\section{Etch per cycle from halogen coverage and product stoichiometry}
\label{app:epc}

A cycle of atomic layer etching is treated here as two separate steps. In the modification step a halogen X adsorbs on a solid made of atoms M. In the removal step the adsorbed halogen leaves in gaseous molecules MX$_x$, each of which carries one atom M away. Counting the atoms of both kinds gives the depth removed per cycle,
\begin{equation}
d=\frac{\theta N}{x\,n},
\label{eq:main}
\end{equation}
where $N$ is the number of halogen sites per unit area, $\theta$ the fraction of them that is occupied, and $n$ the number of M atoms per unit volume of the solid. The premises come first, then the derivation, then the dependence of $\theta$ on the gas dose, and last the case of chlorinated Si(100) that leaves as SiCl$_2$.

\subsection{Premises and conventions}

All areal densities refer to the projected area $A$ of a surface that is flat on the macroscopic scale. The derivation of Eq.~(\ref{eq:main}) uses four premises.
\begin{enumerate}
\item The solid consists of M atoms with a uniform number density $n$.
\item At the start of the removal step the surface carries $\theta N$ halogen atoms per unit area. Each site holds at most one halogen atom, so that $0\le\theta\le 1$. There is no halogen inside the solid.
\item During the removal step no halogen arrives from the gas, and all adsorbed halogen leaves in molecules MX$_x$ with a single value of $x$.
\item No M atom leaves the solid in any other way during the cycle, and none returns to it.
\end{enumerate}

The position of the surface needs a definition that still holds when a fraction of an atomic layer is removed. Let $\mathcal{N}_{\mathrm M}$ be the number of M atoms within the area $A$ above a fixed reference plane inside the solid. An M atom with halogen attached counts as part of the solid until it leaves. The equivalent height of the solid is defined as
\begin{equation}
H=\frac{\mathcal{N}_{\mathrm M}}{nA}.
\label{eq:height}
\end{equation}
This is the height of a flat slab of density $n$ that contains the same number of atoms. If the surface has islands and pits with a local height $h(\mathbf r)$, and every atom is assigned the volume $1/n$, then $\mathcal{N}_{\mathrm M}=n\int_A h\,\mathrm{d}^2r$. Inserting this in Eq.~(\ref{eq:height}) gives
\begin{equation}
H=\frac{1}{A}\int_A h(\mathbf r)\,\mathrm{d}^2r ,
\end{equation}
so $H$ is the mean of the local height over the area. The etch per cycle is the decrease of $H$ over one cycle,
\begin{equation}
d=H_{\mathrm{before}}-H_{\mathrm{after}} .
\label{eq:ddef}
\end{equation}
With this definition $d$ may be smaller than the distance between two atomic planes.

\subsection{Atom balance of the removal step}

Let $\nu$ be the number of molecules MX$_x$ that leave per unit area during the removal step. Each takes $x$ halogen atoms with it. By the second premise the surface holds $\theta N$ halogen atoms per unit area at the start, and by the third premise it holds none at the end. Since no halogen arrives in between, conservation of halogen atoms requires
\begin{equation}
x\,\nu=\theta N
\qquad\Longrightarrow\qquad
\nu=\frac{\theta N}{x}.
\label{eq:halogen}
\end{equation}

Each molecule also takes one M atom. By the fourth premise this is the whole loss of M atoms over the cycle, so
\begin{equation}
\frac{\mathcal{N}_{\mathrm M,before}-\mathcal{N}_{\mathrm M,after}}{A}=\nu .
\label{eq:metal}
\end{equation}
Dividing Eq.~(\ref{eq:metal}) by $n$ and using Eqs.~(\ref{eq:height}) and (\ref{eq:ddef}) turns the left side into $d$. With Eq.~(\ref{eq:halogen}) for $\nu$ the result is
\begin{equation}
d=\frac{\nu}{n}=\frac{\theta N}{x\,n},
\end{equation}
which is Eq.~(\ref{eq:main}). The numerator is a number per area and the denominator a number per volume, so the quotient is a length.

The stoichiometric number $x$ stands in the denominator because a molecule richer in halogen uses up more of the adsorbed supply for each M atom. At fixed $\theta$, $N$ and $n$, a change of product from MX$_2$ to MX$_4$ halves the etch per cycle.

\subsection{Course of the removal in time}

The balance also holds at every moment of the removal step. Let $\eta(t)$ be the number of halogen atoms per unit area that remain at time $t$, with $\eta(0)=\theta N$, and let $r(t)$ be the number of product molecules that leave per unit area and time. Then
\begin{equation}
\frac{\mathrm{d}\eta}{\mathrm{d}t}=-x\,r(t),
\qquad
\frac{\mathrm{d}H}{\mathrm{d}t}=-\frac{r(t)}{n}.
\end{equation}
Eliminating $r$ gives $\mathrm{d}H=\mathrm{d}\eta/(xn)$, and integration from $0$ to $t$ yields
\begin{equation}
H(0)-H(t)=\frac{\theta N-\eta(t)}{x\,n}.
\label{eq:partial}
\end{equation}
The rate $r$ has dropped out. The depth therefore depends on the halogen that has left and not on the rate law by which it left.

Two rate laws show this. If the halogen is lost by a first-order process with rate constant $k_1$, then $\mathrm{d}\eta/\mathrm{d}t=-k_1\eta$ and $\eta=\theta N\,e^{-k_1t}$. Equation~(\ref{eq:partial}) becomes
\begin{equation}
H(0)-H(t)=\frac{\theta N}{x\,n}\left(1-e^{-k_1t}\right).
\end{equation}
If it is lost by a second-order process, then $\mathrm{d}\eta/\mathrm{d}t=-k_2\eta^2$. Separation of variables gives $1/\eta=1/(\theta N)+k_2t$, and therefore
\begin{equation}
H(0)-H(t)=\frac{\theta N}{x\,n}\,
\frac{k_2\theta N t}{1+k_2\theta N t}.
\end{equation}
Both expressions tend to $\theta N/(xn)$ for long times. They differ in the time needed to remove a given fraction $\varphi$ of the halogen, which is $-\ln(1-\varphi)/k_1$ in the first case and $\varphi/[(1-\varphi)k_2\theta N]$ in the second. If the removal step is stopped early, Eq.~(\ref{eq:partial}) with the remaining $\eta$ replaces Eq.~(\ref{eq:main}).

\subsection{Several products}

The third premise can be relaxed to a mixture of products MX$_j$ with different $j\ge 1$. Let $\nu_j$ be the number of molecules MX$_j$ that leave per unit area. The two balances become
\begin{equation}
\sum_j j\,\nu_j=\theta N,
\qquad
n\,d=\sum_j\nu_j .
\label{eq:mixbalance}
\end{equation}
Let $f_j=\nu_j/\sum_i\nu_i$ be the fraction of the product molecules that are MX$_j$, and let $\bar x=\sum_j j f_j$ be the mean number of halogen atoms per molecule. The first balance then reads $\bar x\sum_j\nu_j=\theta N$, and the second gives
\begin{equation}
d=\frac{\theta N}{\bar x\,n}.
\label{eq:mix}
\end{equation}

The mixture can also be described by the fraction $g_j=j\nu_j/(\theta N)$ of the halogen atoms that leave in MX$_j$. Then $\nu_j=g_j\theta N/j$, and the second balance gives
\begin{equation}
d=\frac{\theta N}{n}\sum_j\frac{g_j}{j}.
\label{eq:mixg}
\end{equation}
Comparison of Eqs.~(\ref{eq:mix}) and (\ref{eq:mixg}) shows that $1/\bar x=\sum_j g_j/j$. Molecular fractions thus enter through the arithmetic mean of $j$, and halogen fractions through its harmonic mean. For a single product both means equal $x$.

\subsection{Coverage reached in the modification step}

Equation~(\ref{eq:main}) takes $\theta$ as given. To express it by the gas dose, the modification step is modelled as dissociative adsorption of X$_2$ under these further premises:
\begin{enumerate}
\item The surface is free of halogen at the start of the dose. Complete removal in the preceding cycle provides this state.
\item The gas is ideal, at rest, and held at constant pressure $p$ and temperature $T$ over the surface.
\item An impinging molecule adsorbs with probability $s_0(1-\theta)^2$, where $s_0$ is the probability on the bare surface. The square expresses that two sites must be vacant and that their occupations are taken as independent.
\item An adsorbed molecule fills two sites, and no halogen leaves before the removal step begins.
\end{enumerate}

The impingement rate follows from the Maxwell distribution of the velocity component $v$ towards the surface. With the gas density $p/(k_{\mathrm B}T)$ and the molecular mass $m$, the number of molecules that strike a unit area per unit time is
\begin{equation}
\Phi=\frac{p}{k_{\mathrm B}T}
\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}
\int_0^\infty v\,e^{-mv^2/(2k_{\mathrm B}T)}\,\mathrm{d}v .
\end{equation}
The integral equals $k_{\mathrm B}T/m$, so that
\begin{equation}
\Phi=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}} .
\label{eq:flux}
\end{equation}

Each adsorbed molecule adds two halogen atoms. The coverage therefore obeys
\begin{equation}
N\frac{\mathrm{d}\theta}{\mathrm{d}t}=2s_0\Phi\,(1-\theta)^2,
\qquad \theta(0)=0 .
\end{equation}
Separating the variables and integrating up to the dose time $t$ gives
\begin{equation}
\int_0^{\theta}\frac{\mathrm{d}\theta'}{(1-\theta')^2}
=\frac{\theta}{1-\theta}=u,
\qquad
u=\frac{2s_0\Phi t}{N}.
\label{eq:dose}
\end{equation}
Solving for $\theta$ and inserting it in Eq.~(\ref{eq:main}) yields
\begin{equation}
\theta=\frac{u}{1+u},
\qquad
d=\frac{N}{x\,n}\,\frac{u}{1+u}.
\label{eq:epcdose}
\end{equation}

The dimensionless dose $u$ is the number of halogen atoms per site that would have adsorbed if the probability had kept its initial value $s_0$. Two limits follow. For $u\to0$ the factor $u/(1+u)$ tends to $u$, and
\begin{equation}
d\to\frac{2s_0\Phi t}{x\,n}.
\end{equation}
Here $N$ cancels, and the depth is set by the supply of gas. For $u\to\infty$ the coverage tends to one, and
\begin{equation}
d\to d_{\mathrm{sat}}=\frac{N}{x\,n}.
\end{equation}
Here the dose cancels, and the depth is set by the number of sites. Between these limits, doubling the dose multiplies the etch per cycle by
\begin{equation}
\frac{d(2u)}{d(u)}=\frac{2(1+u)}{1+2u},
\label{eq:double}
\end{equation}
which falls from two at small $u$ to one at large $u$.

\subsection{The (100) face of a diamond-structure crystal}

For a crystal both densities follow from the geometry of the cell. The cubic cell of the diamond structure, with lattice parameter $a$, contains eight atoms. Four of them form a face-centred cubic set, with heights $0$, $0$, $a/2$ and $a/2$ along the [001] axis. The other four are displaced by a quarter of the body diagonal and have heights $a/4$, $a/4$, $3a/4$ and $3a/4$. The planes normal to this axis, which are equivalent by symmetry to the (100) planes, are thus $a/4$ apart and hold two atoms per area $a^2$. Hence
\begin{equation}
n=\frac{8}{a^3},
\qquad
N_{\mathrm{layer}}=\frac{2}{a^2}=n\,\frac{a}{4}.
\label{eq:diamond}
\end{equation}

Let the surface offer $b$ halogen sites per atom of the top layer, so that $N=bN_{\mathrm{layer}}$. Equation~(\ref{eq:main}) then becomes
\begin{equation}
d=\frac{b\,\theta}{x}\,\frac{a}{4}.
\label{eq:layers}
\end{equation}
The etch per cycle, counted in atomic layers, is $b\theta/x$.

The value of $b$ depends on the bonding at the surface. An atom in the bulk has four bonds. In the top layer of an unreconstructed (100) face two of these lead to the layer below and two are free, which gives $b=2$. If the top atoms are joined in pairs, each uses one free bond for its partner and keeps one, which gives $b=1$. For the paired surface and the product MX$_2$, Eq.~(\ref{eq:layers}) reduces to
\begin{equation}
d=\theta\,\frac{a}{8}.
\label{eq:half}
\end{equation}
At full coverage this is half an atomic layer. The atom count shows the reason: two top atoms carry one halogen atom each, both halogen atoms leave with one of the M atoms, and the other M atom stays behind without halogen.

\subsection{Numerical illustration: chlorinated Si(100) leaving as SiCl$_2$}

The model system is a silicon crystal of diamond structure with an assumed lattice parameter $a=$ 0.54 nm. Its (100) surface is assumed to be paired, with one chlorine site per top atom, so that $b=1$. All chlorine is taken to leave as SiCl$_2$, so that $x=2$. Equation~(\ref{eq:diamond}) gives $n=$ 50.8 nm$^{-3}$ and $N=$ 6.86 nm$^{-2}$.

The surface is exposed to Cl$_2$ of molecular mass 70.9 amu at a pressure of 0.01 Pa and a temperature of 300 K for 2 s. The adsorption probability on the bare surface is assumed to be $s_0=$ 0.1. From Eq.~(\ref{eq:flux}) the impingement rate is $\Phi=$ 181 nm$^{-2}$\,s$^{-1}$. Equation~(\ref{eq:dose}) then gives the dimensionless dose $u=$ 10.5, and Eq.~(\ref{eq:epcdose}) the coverage $\theta=$ 0.913.

The areal density of adsorbed chlorine is $\theta N=$ 6.26 nm$^{-2}$. Half this number of silicon atoms leaves, namely 3.13 nm$^{-2}$. Division by $n$ gives the etch per cycle
\begin{equation}
d=\frac{\theta N}{2n},
\end{equation}
with the value $d=$ 0.0616 nm. The saturated value for the same surface is $a/8=$ 0.0675 nm, and the distance between atomic planes is $a/4=$ 0.135 nm. One cycle thus removes 0.457 of an atomic layer, and the removal of the equivalent of one layer takes 2.19 cycles on average.

Dose time $t$ is varied in the plot of the etch per cycle $d$ for this surface and product, with the Cl$_2$ pressure held at 0.01 Pa, the temperature at 300 K, $s_0=$ 0.1 and $a=$ 0.54 nm. The full result follows the supply-limited line at short times and levels off towards $a/8$ at long times. The two limits meet at $u=1$, or $t=$ 0.19 s, where the full result is half the saturated value.

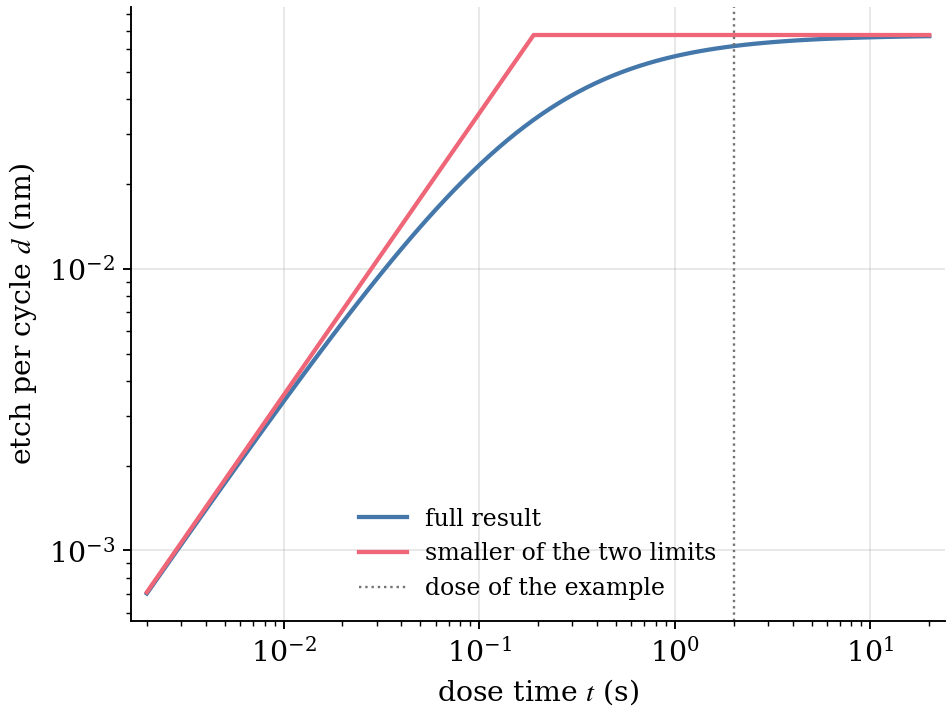

By Eq.~(\ref{eq:double}), doubling the dose time would raise the etch per cycle by 4.5 percent. If each of 100 cycles starts from a chlorine-free surface with the same $N$ and receives the original dose, the depths add up to 6.16 nm. These values belong to the model, since they rest on the assumed lattice parameter, surface pairing and adsorption probability.